# The Aubry transition and the converse-KAM bound

A Frenkel–Kontorova chain is an infinite row of particles at positions $x_n$, joined by equal springs and lying in a potential of period $2\pi$. Its dimensionless energy is

$$E=\sum_n\left[\tfrac12(x_{n+1}-x_n-\omega)^2+K(1-\cos x_n)\right],\qquad K>0 .$$

The mean spacing $\omega$ is held fixed, and the chain is called incommensurate when $\omega/2\pi$ is irrational. We study mechanical equilibrium, with no thermal motion and no applied force. Energy changes refer to displacements of finitely many particles, so they are finite sums. The potential has its maxima at $x=\pi$ modulo $2\pi$.

## Problem 1: From force balance to a map

Write the equilibrium condition as a map for the pair $(x_n,p_n)$, where $p_n=x_n-x_{n-1}$, and show that the map preserves area.

*Predict: how many positions fix a whole equilibrium configuration?*

**Solution.** The position $x_n$ enters two springs and one potential term. Setting $\partial E/\partial x_n=0$ gives

$$x_{n+1}-2x_n+x_{n-1}=K\sin x_n . \tag{1}$$

Two neighbouring positions therefore fix all the others. In terms of the bond lengths,

$$p_{n+1}=p_n+K\sin x_n,\qquad x_{n+1}=x_n+p_{n+1}. \tag{2}$$

This is the standard map, with the particle index in the role of time. Its Jacobian determinant is $(1+K\cos x_n)-K\cos x_n=1$, so it preserves area. Taking $x$ modulo $2\pi$ makes it a map of a cylinder, and each equilibrium is an orbit on that cylinder.

## Problem 2: The shape of a sliding state

Define an unpinned, or sliding, incommensurate state as a family

$$x_n=h(n\omega+\varphi),\qquad h(\theta+2\pi)=h(\theta)+2\pi, \tag{3}$$

that solves (1) for every phase $\varphi$, with a continuous, strictly increasing hull function $h$. Changing $\varphi$ carries the chain continuously through equilibria, so no force is needed to move it. Find the set that this family occupies on the cylinder.

*Predict: can the particles slide without passing over the maxima?*

**Solution.** The points of the family are

$$(x,p)=\bigl(h(\theta),\;h(\theta)-h(\theta-\omega)\bigr).$$

Since $h$ has a continuous inverse, $p$ is a continuous, $2\pi$-periodic function of $x$. Its graph is a closed curve around the cylinder. The map (2) sends the point labelled $\theta$ to the point labelled $\theta+\omega$, so the curve is an **invariant circle**.

Two properties follow from the definition:

- **Covering.** The function $h$ takes every real value. Some member of the family therefore has $x_0=\pi$, with a particle on a maximum.
- **Ordering.** Two members with phases $\varphi'>\varphi$ satisfy $x_n'>x_n$ for all $n$.

## Problem 3: A first bound from the second variation

Small displacements $v_n$ from an equilibrium change the energy at second order by $Q/2$, where

$$Q[v]=\sum_n\left[(v_{n+1}-v_n)^2+K\cos x_n\,v_n^2\right].$$

Call the equilibrium stable if $Q\ge0$ for every displacement of finitely many particles. Show that every member of a sliding family is stable, and deduce a bound on $K$.

**Solution.** Take two members and put $u_n=x_n'-x_n$, which is positive by ordering. Subtracting their equations (1) gives

$$u_{n+1}+u_{n-1}=(2+Kc_n)u_n,\qquad c_n=\frac{\sin x_n'-\sin x_n}{x_n'-x_n}. \tag{4}$$

The mean value theorem gives $|c_n|\le1$. Expanding the squares and using (4) verifies the identity

$$\sum_n\left[(v_{n+1}-v_n)^2+Kc_nv_n^2\right]=\sum_n u_nu_{n+1}\left(\frac{v_{n+1}}{u_{n+1}}-\frac{v_n}{u_n}\right)^2 .$$

The right side is non-negative. As $\varphi'\to\varphi$, continuity of $h$ gives $c_n\to\cos x_n$, and the finite sum on the left tends to $Q$. Hence $Q\ge0$.

*Pause and predict: which particle would you displace to make $Q$ negative?*

Choose the member with $x_0=\pi$, set $v_0=1$ and hold the other particles fixed. The two springs contribute $2$ and the potential contributes $-K$, so $Q=2-K$. **No sliding state exists for $K>2$.**

## Problem 4: Iterating the cone condition

The last test held the neighbours fixed. Bring them in through the ratios $r_n=u_{n+1}/u_n$. Bound these ratios from both sides and sharpen the limit on $K$.

*Predict: if a sum of two positive terms has a ceiling, what does a floor under one term do to the other?*

**Solution.** Dividing (4) by $u_n$ gives

$$r_n+\frac1{r_{n-1}}=2+Kc_n\le 2+K . \tag{5}$$

Both terms on the left are positive, so each is below $L_0=2+K$. This holds for every $n$, and therefore $1/L_0\le r_n\le L_0$.

The chord joining the two points $(x_n,p_n)$ and $(x_n',p_n')$ of the circle has slope $1-1/r_{n-1}$. An interval for the ratios thus confines all chords to a cone of directions, which gives the condition its name.

Now suppose that $1/L_j\le r_n\le L_j$ for all $n$. Each term on the left of (5) is at least $1/L_j$, so the other is at most

$$L_{j+1}=2+K-\frac1{L_j}.$$

The right side increases with $L_j$ and exceeds $1$ whenever $L_j>1$. Since $L_1<L_0$, the sequence decreases to the larger root of $L+1/L=2+K$:

$$L=\frac{2+K+\sqrt{K(K+4)}}{2},\qquad \frac2L=2+K-\sqrt{K(K+4)}. \tag{6}$$

*Pause and predict: the left side of (5) now has a floor. Where is the right side smallest?*

It is smallest on a maximum of the potential. Take $x_0=\pi$ and let $\varphi'\to\varphi$, so that $c_0\to-1$. Then (5) requires

$$2-K\ge\frac{2}{L_j}\qquad\text{for every }j .$$

For $j=0$ this reads $4-K^2\ge2$, or $K\le\sqrt2$. Solving the next two conditions numerically gives the upper limits 1.343 and 1.334. In the limit $j\to\infty$, equation (6) turns the condition into $\sqrt{K(K+4)}\ge2K$, that is, $1+\tfrac4K\ge4$. Hence

$$\boxed{\text{no sliding state exists for }K>\tfrac43 .}$$

This is the converse-KAM bound. The spacing $\omega$ dropped out of the argument, so the bound holds for every incommensurate spacing. At $K=4/3$ one has $L=3$, and both sides of the limiting condition equal $2/3$.

The coupling $K$ is varied in the figure, which compares $2-K$ with the floors $2/L_0$, $2/L_1$ and $2/L$; sliding is excluded wherever the line $2-K$ lies below a floor. Iteration raises the floor and moves the crossing from $\sqrt2$ to 1.343 and finally to $4/3$, so the first step already gives most of the improvement.

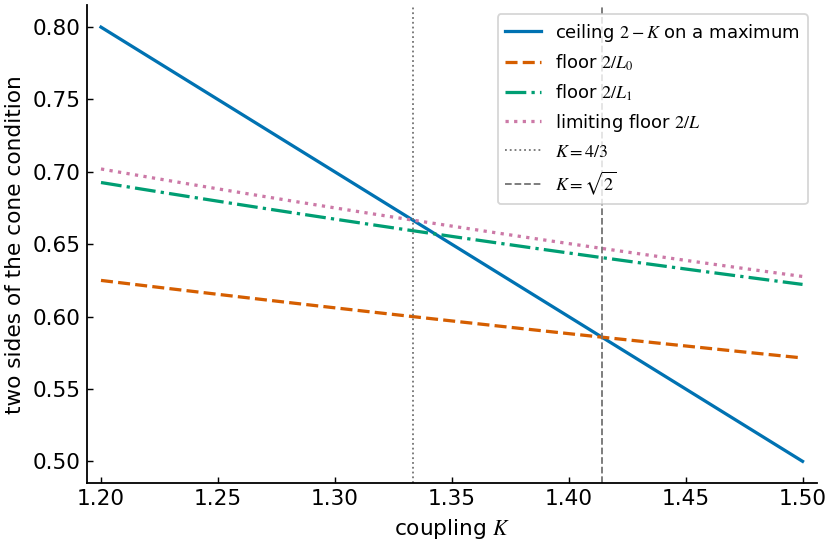

## Problem 5: What replaces the circle

Show that for $K>4/3$ every stable equilibrium avoids an interval around each maximum, and find a lower bound on its width.

*Predict: which trial displacement does the number $L$ suggest?*

**Solution.** Take $v_n=L^{-|n|}$. It decays geometrically, so the values of $Q$ for its finite truncations converge, and stability requires $Q[v]\ge0$. Replacing $\cos x_n$ by $1$ at every site except $n=0$ cannot lower $Q$. Summation by parts then gives

$$Q\le\sum_n v_n\left[(2+K)v_n-v_{n+1}-v_{n-1}\right]-K(1-\cos x_0).$$

For $n\ne0$ the bracket vanishes because $L+1/L=2+K$. For $n=0$ it equals $2+K-2/L$. By (6),

$$0\le Q\le\sqrt{K(K+4)}-K(1-\cos x_0).$$

Any particle can be labelled $0$, so every particle obeys $\cos x_n\ge1-\sqrt{1+\tfrac4K}$. For $K>4/3$ the right side exceeds $-1$. No particle then lies closer to a maximum than $\delta$, where

$$\cos\delta=\sqrt{1+\frac4K}-1 . \tag{7}$$

The Aubry–Mather theorem states that, for every $K$ and irrational $\omega/2\pi$, this chain has minimum-energy configurations of the form (3), with $h$ strictly increasing but possibly discontinuous. Such configurations are stable. For $K>4/3$ their hull function must therefore jump across each maximum by at least $2\delta$. The continuous path through equilibria is broken, and we call the state pinned. The loss of continuity of $h$ as $K$ grows is the **Aubry transition**.

## Problem 6: The golden-mean threshold

Let $\omega/2\pi=\gamma=(\sqrt5-1)/2$, and let $K_c$ be the supremum of the values of $K$ that admit a sliding state. Bound $K_c$, then estimate it from periodic orbits.

*Predict: does Problem 4 promise that the chain slides just below $4/3$?*

**Solution.** It does not, because its condition is necessary and was not shown to be sufficient. The Kolmogorov–Arnold–Moser (KAM) theorem applies to this analytic map at Diophantine rotation numbers, which include $\gamma$, and gives a sliding state for sufficiently small $K$. Together the two results give

$$0<K_c\le\tfrac43 .$$

For the estimate, replace $\gamma$ by its Fibonacci approximants $m/q$. Take orbits with $x_{n+q}=x_n+2\pi m$ that are symmetric about a maximum, so that $x_0=\pi$ and $x_{-n}=2\pi-x_n$. These conditions imply $x_n+x_{q-n}=2\pi(m+1)$, an equation for $x_1$ once (1) is iterated. We take the root nearest the uniform value $\pi+2\pi m/q$. Linearising (1) over one period defines the residue

$$R=\tfrac14\left[2-\operatorname{tr}(M_{q-1}\cdots M_0)\right],\qquad M_n=\begin{pmatrix}2+K\cos x_n&-1\\1&0\end{pmatrix}.$$

Adopt Greene's criterion as a premise, not proved here: along the approximants, $R$ tends to zero for $K<K_c$ and grows without bound for $K>K_c$. The value $K_q$ at which $R$ crosses a fixed level, chosen as $1/4$, then estimates $K_c$. Solving numerically at the trial values $K=$ 0.96 and $K=$ 0.98, and interpolating $\ln R$ linearly in $\ln K$ to locate the crossing, gives:

| $m/q$ | Condition on $x_1$ | $x_1-\pi$ | $K_q$ |
|---|---|---|---|
| $3/5$ | $x_2+x_3=8\pi$ | 3.670 | 0.978 |
| $5/8$ | $x_4=6\pi$ | 3.761 | 0.969 |
| $8/13$ | $x_6+x_7=18\pi$ | 3.731 | 0.973 |

The last row gives $K_c\approx$ 0.97, below $4/3$. This estimate rests on Greene's criterion, whereas the bound is independent of it.

## Problem 7: A colloidal monolayer on an optical lattice

A triangular monolayer with bond length $b$ lies in the optical potential

$$V(X)=\frac U2\left[1-\cos\frac{2\pi X}{\ell}\right],$$

whose fringes run parallel to close-packed rows. The density fixes the mean row spacing $d=\sqrt3\,b/2$. Take a model with these premises:

- The rows stay straight and shift rigidly along $X$, without thermal motion.
- Each particle interacts with its two neighbours in each adjacent row through the screened repulsion $\Phi(r)=\varepsilon\,(b/r)\,e^{-(r-b)/\lambda}$.
- The interaction is kept to second order in the deviation of the row spacing from $d$.

Let $\ell=$ 3 µm and $d/\ell=1+\gamma$, and use $k_BT$ at 300 K as the energy unit. The assumed model parameters are $\varepsilon=$ 50 $k_BT$ and $\lambda=$ 1 µm. Above what depth $U$ is sliding excluded? What happens at $U=$ 80 $k_BT$?

*Predict: does a stiffer monolayer need a deeper or a shallower lattice to reach the bound?*

**Solution.** Two adjacent rows a distance $s$ apart have the energy $W(s)=2\Phi\bigl(\sqrt{s^2+b^2/4}\bigr)$ per particle of one row. The term linear in $s-d$ exerts equal and opposite forces on each row from its two sides and drops out. The quadratic term has the stiffness

$$\kappa=W''(d)=\frac32\Phi''(b)+\frac{\Phi'(b)}{2b}=\frac{\varepsilon}{2b^2}\left(3z^2+5z+5\right),\qquad z=\frac b\lambda .$$

Here we used $\Phi'(b)=-\varepsilon(1+z)/b$ and $\Phi''(b)=\varepsilon(z^2+2z+2)/b^2$. Counting one particle from each row, at position $X_n$, the energy is

$$\sum_n\left[\tfrac12\kappa(X_{n+1}-X_n-d)^2+V(X_n)\right].$$

Put $x_n=2\pi X_n/\ell$ and divide by $\kappa(\ell/2\pi)^2$. The result is the Frenkel–Kontorova energy with

$$K=\frac{2\pi^2U}{\kappa\ell^2},\qquad \frac{\omega}{2\pi}=\frac d\ell .$$

The bound of Problem 4 therefore excludes sliding for

$$U>\frac{2\kappa\ell^2}{3\pi^2},$$

so a stiffer monolayer needs a deeper lattice. Adding $2\pi n$ to $x_n$ leaves (1) unchanged, so the ratio $1+\gamma$ has the same threshold $K_c$ as $\gamma$.

The model has $d=$ 4.85 µm, $b=$ 5.61 µm and $\kappa=$ 4.19 × 10⁻⁷ N/m, which give these depths:

| Criterion | $K$ | $U/k_BT$ |
|---|---|---|
| Estimated Aubry transition | 0.97 | 45 |
| Iterated cone bound | $4/3$ | 61.6 |
| Bound from displacing one row | $2$ | 92.4 |

At $U=$ 80 $k_BT$ the coupling is $K=$ 1.73. It lies between $4/3$ and $2$, so displacing one row leaves the question open, while the cone condition excludes sliding. Equation (7) gives $\delta=$ 0.611, which corresponds to a full width $\delta\ell/\pi$ in the plane of the monolayer. The model monolayer is pinned at this depth, and every stable arrangement of its rows leaves a strip at least 0.584 µm wide, centred on each maximum of the optical potential, free of particle centres.